\section*{Ligand dilution in tin-oxo films: core and ligand parameters from EUV absorption}

\subsection*{What I have and what I want}

I take a model tin-oxo cage with 12 tin sites, each able to carry one organic group. The ``core'' is everything in the film that belongs to one cage except these groups: tin, oxygen, hydroxyl hydrogen and counterions. A film contains one kind of group, methyl, butyl or phenyl, and each of its cages carries $n$ of them.

From film data I want the absorption cross section $S_c$ and volume $V_c$ of the core, and the cross section $S_L$ and volume $V_L$ of each kind of group. The data below are made for this exercise and rounded as readings are. They stand for absorption at a vacuum wavelength of 13.5 nm. The volume $V$ is the film volume per cage, the reciprocal of the number density of cages.

\begin{center}
\begin{tabular}{clccc}
Film & Group & $n$ & $\alpha$ ($\mu$m$^{-1}$) & $V$ (nm$^3$)\\ \hline
1 & butyl & 4 & 14.63 & 1.302\\
2 & butyl & 12 & 10.07 & 2.098\\
3 & methyl & 12 & 14.22 & 1.321\\
4 & phenyl & 12 & 9.78 & 2.281\\
5 & butyl & 8 & 11.80 & not measured
\end{tabular}
\end{center}

Each $\alpha$ has a standard error $s_\alpha=$ 0.02 $\mu$m$^{-1}$ and each $V$ a standard error $s_V=$ 0.002 nm$^3$, rounding included. I take all errors as independent with zero mean. Film 5 stays out of the fit, so that I can test the result on it.

My premises for the films are these:
\begin{itemize}
\item Light is attenuated by absorption alone, with $I(z)=I_0e^{-\alpha z}$, so $\alpha$ refers to the natural logarithm.
\item Cross sections add, and so do volumes.
\item $S_c$ and $V_c$ are the same in all films. In films 1 and 5 the missing groups have left the film, their sites are vacant, and the film has relaxed to the volume that additivity gives.
\end{itemize}

\subsection*{The forward law}

With one cage per volume $V$, the absorption coefficient is the number density times the cross section per cage:
\begin{equation}
\alpha(n)=\frac{S_c+nS_L}{V_c+nV_L}.
\label{law}
\end{equation}
I write $a_c=S_c/V_c$ for the absorption coefficient of the core and $a_L=S_L/V_L$ for that of the groups. Treating $n$ as continuous, I differentiate:
\begin{equation}
\frac{d\alpha}{dn}=\frac{S_LV_c-S_cV_L}{(V_c+nV_L)^2}
=\frac{V_cV_L\,(a_L-a_c)}{(V_c+nV_L)^2}.
\label{slope}
\end{equation}
The sign does not depend on $n$. For $a_L\neq a_c$ the coefficient therefore moves monotonically from $a_c$ at $n=0$ towards $a_L$ as $n\to\infty$. Dividing numerator and denominator of (\ref{law}) by $V_c$ gives
\begin{equation}
\alpha(n)=a_L+\frac{a_c-a_L}{1+n/n_{1/2}},\qquad n_{1/2}=\frac{V_c}{V_L}.
\label{half}
\end{equation}
At $n=n_{1/2}$ the fraction is $(a_c-a_L)/2$, and $\alpha$ is halfway between its two limits. At that point core and groups fill equal volumes.

Equation (\ref{half}) also tells me what absorption data alone can yield. If I multiply $S_c$, $V_c$, $S_L$ and $V_L$ by one common factor, $\alpha(n)$ stays the same. A series of $\alpha$ values can thus fix $a_c$, $a_L$ and $n_{1/2}$, but no absolute cross section or volume. The measured volumes per cage supply the missing scale.

\subsection*{Inversion}

For each of films 1 to 4 I form the cross section per cage, $S_i=\alpha_iV_i$. Now both $S_i$ and $V_i$ are linear in the unknowns, with the same coefficients. For the volumes,
\begin{equation}
\begin{pmatrix}V_1\\V_2\\V_3\\V_4\end{pmatrix}=
\begin{pmatrix}1&4&0&0\\1&12&0&0\\1&0&12&0\\1&0&0&12\end{pmatrix}
\begin{pmatrix}V_c\\V_{\mathrm{Bu}}\\V_{\mathrm{Me}}\\V_{\mathrm{Ph}}\end{pmatrix}.
\end{equation}
The two butyl films give
\begin{equation}
V_{\mathrm{Bu}}=\frac{V_2-V_1}{8},\qquad
V_c=V_1-4V_{\mathrm{Bu}}=\frac{3V_1-V_2}{2}.
\end{equation}
With the core known, each of the other films gives its group:
\begin{equation}
V_{\mathrm{Me}}=\frac{V_3-V_c}{12},\qquad V_{\mathrm{Ph}}=\frac{V_4-V_c}{12}.
\end{equation}
The same formulas with $S$ in place of $V$ give the cross sections. In matrix form the solution is
\begin{equation}
\begin{pmatrix}V_c\\V_{\mathrm{Bu}}\\V_{\mathrm{Me}}\\V_{\mathrm{Ph}}\end{pmatrix}=
\begin{pmatrix}
3/2&-1/2&0&0\\
-1/8&1/8&0&0\\
-1/8&1/24&1/12&0\\
-1/8&1/24&0&1/12
\end{pmatrix}
\begin{pmatrix}V_1\\V_2\\V_3\\V_4\end{pmatrix}.
\label{inverse}
\end{equation}
Eight data determine eight parameters, so these four films leave no residual that could test the model. That is the task of film 5.

\subsection*{How the errors carry through}

Let $c_i$ be the row of (\ref{inverse}) that belongs to the part I am looking at, core or group. Its volume, cross section and absorption coefficient are
\begin{equation}
V=\sum_i c_iV_i,\qquad S=\sum_i c_i\alpha_iV_i,\qquad a=\frac{S}{V}.
\end{equation}
I work to first order in the errors. Since $dS_i=V_i\,d\alpha_i+\alpha_i\,dV_i$, independence gives
\begin{equation}
s^2(V)=s_V^2\sum_i c_i^2,\qquad
s^2(S)=\sum_i c_i^2\left(V_i^2s_\alpha^2+\alpha_i^2s_V^2\right).
\label{errS}
\end{equation}
For the ratio I must keep $S$ and $V$ together, because the same volume errors enter both:
\begin{equation}
da=\frac{dS-a\,dV}{V}
=\frac1V\sum_i c_i\left[V_i\,d\alpha_i+(\alpha_i-a)\,dV_i\right],
\end{equation}
and hence
\begin{equation}
s^2(a)=\frac1{V^2}\sum_i c_i^2\left[V_i^2s_\alpha^2+(\alpha_i-a)^2s_V^2\right].
\label{erra}
\end{equation}
The halfway number is a ratio of two volumes. With $c_i^{(c)}$ for the core row and $c_i^{(L)}$ for the group row,
\begin{equation}
s^2(n_{1/2})=\frac{s_V^2}{V_L^2}\sum_i\left(c_i^{(c)}-n_{1/2}\,c_i^{(L)}\right)^2 .
\label{errn}
\end{equation}

\subsection*{Inferred parameters}

Cross sections are in megabarn, $1\ \mathrm{Mb}=10^{-18}\ \mathrm{cm}^2$. The $\pm$ values are standard errors from (\ref{errS}), (\ref{erra}) and (\ref{errn}).

\begin{center}
\begin{tabular}{lcccc}
Part & $S$ (Mb) & $V$ (nm$^3$) & $a$ ($\mu$m$^{-1}$) & $n_{1/2}$\\ \hline
core & 180.1 $\pm$ 0.6 & 0.9040 $\pm$ 0.0032 & 19.92 $\pm$ 0.05 & --\\
butyl & 2.60 $\pm$ 0.08 & 0.09950 $\pm$ 0.00035 & 2.61 $\pm$ 0.07 & 9.09 $\pm$ 0.06\\
methyl & 0.65 $\pm$ 0.06 & 0.03475 $\pm$ 0.00031 & 1.86 $\pm$ 0.17 & 26.01 $\pm$ 0.31\\
phenyl & 3.58 $\pm$ 0.07 & 0.11475 $\pm$ 0.00031 & 3.12 $\pm$ 0.05 & 7.88 $\pm$ 0.05
\end{tabular}
\end{center}

Two features of the errors deserve a note.

First, the cross sections of the three groups have absolute errors within a factor 3/2 of one another, but the methyl cross section is the smallest. Its relative error is therefore the largest: 9.6 per cent, against 2.9 per cent for butyl and 1.9 per cent for phenyl. The methyl value is a small difference between two large cross sections per cage.

Second, the errors of $S_c$ and $V_c$ are positively correlated. From the core row of (\ref{inverse}),
\begin{equation}
\mathrm{Cov}(S_c,V_c)=\frac{9\alpha_1+\alpha_2}{4}\,s_V^2>0 .
\end{equation}
If I combined their separate errors as though they were independent, I would assign $a_c$ an error of 0.10 $\mu$m$^{-1}$. The correct first-order value is 0.05 $\mu$m$^{-1}$, since part of a volume error cancels in the ratio.

\subsection*{Test on the film left out}

Eight lies midway between 4 and 12, so the inferred parameters give film 5 the mean cross section and the mean volume of films 1 and 2:
\begin{equation}
\alpha(8)=\frac{S_c+8S_{\mathrm{Bu}}}{V_c+8V_{\mathrm{Bu}}}
=\frac{\alpha_1V_1+\alpha_2V_2}{V_1+V_2}.
\end{equation}
This is the mean of the two coefficients weighted by volume. Equation (\ref{erra}) applies with $c_1=c_2=1/2$, and the prediction is 11.82 $\pm$ 0.01 $\mu$m$^{-1}$. The reading is 11.80 $\mu$m$^{-1}$. The two differ by 0.65 standard errors of their difference, so film 5 agrees with the dilution law.

The test has power against a plain alternative. If $\alpha$ were linear in $n$, film 5 would have the unweighted mean $(\alpha_1+\alpha_2)/2=$ 12.35 $\mu$m$^{-1}$. The difference between reading and mean has standard error $s_\alpha\sqrt{3/2}$, and the reading lies 22 such errors away. The data reject the straight line.

\subsection*{What the parameters say}

For all three groups $a_L<a_c$, so by (\ref{slope}) each added group lowers the absorption per volume, although it raises the cross section per cage. For butyl and phenyl $n_{1/2}$ is below 12: the fully substituted cage has passed the halfway point, and the core fills less than half of the film. For methyl $n_{1/2}$ exceeds 12, so a cage with 12 sites cannot reach it.

At equal $n$, methyl lowers $\alpha$ less than butyl does, and butyl less than phenyl, as the plot of (\ref{law}) with the inferred parameters shows. The three curves share the core values $S_c$ and $V_c$, and so start together at $a_c=$ 19.92 $\mu$m$^{-1}$. The readings of films 1 to 4 lie on the curves by construction, while film 5 was left out of the fit and still falls close to the butyl curve.

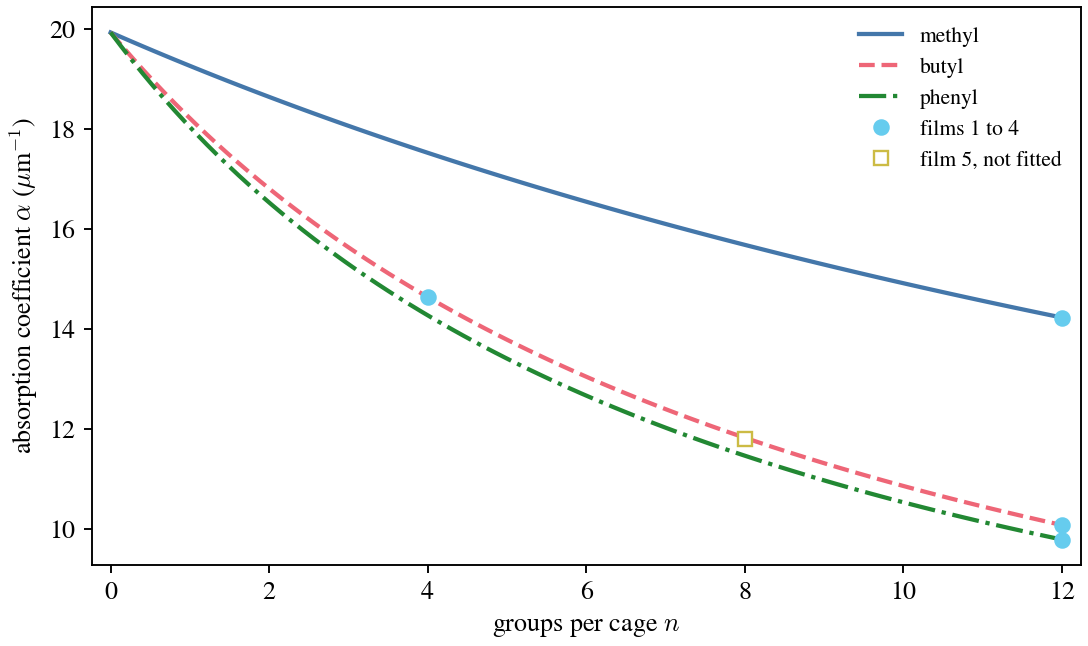

The comparison of phenyl with butyl shows why cross section and volume must be kept apart. Phenyl has the larger cross section and the larger $a_L$, and the phenyl cage absorbs more than the butyl cage, 223.1 against 211.3 Mb. Yet the phenyl film has the smaller $\alpha$. In (\ref{half}) the factor $1/(1+n/n_{1/2})$ is the volume fraction of the core. At $n=12$ it is 0.396 for phenyl and 0.431 for butyl, and in these data the loss of core fraction outweighs the gain in $a_L$.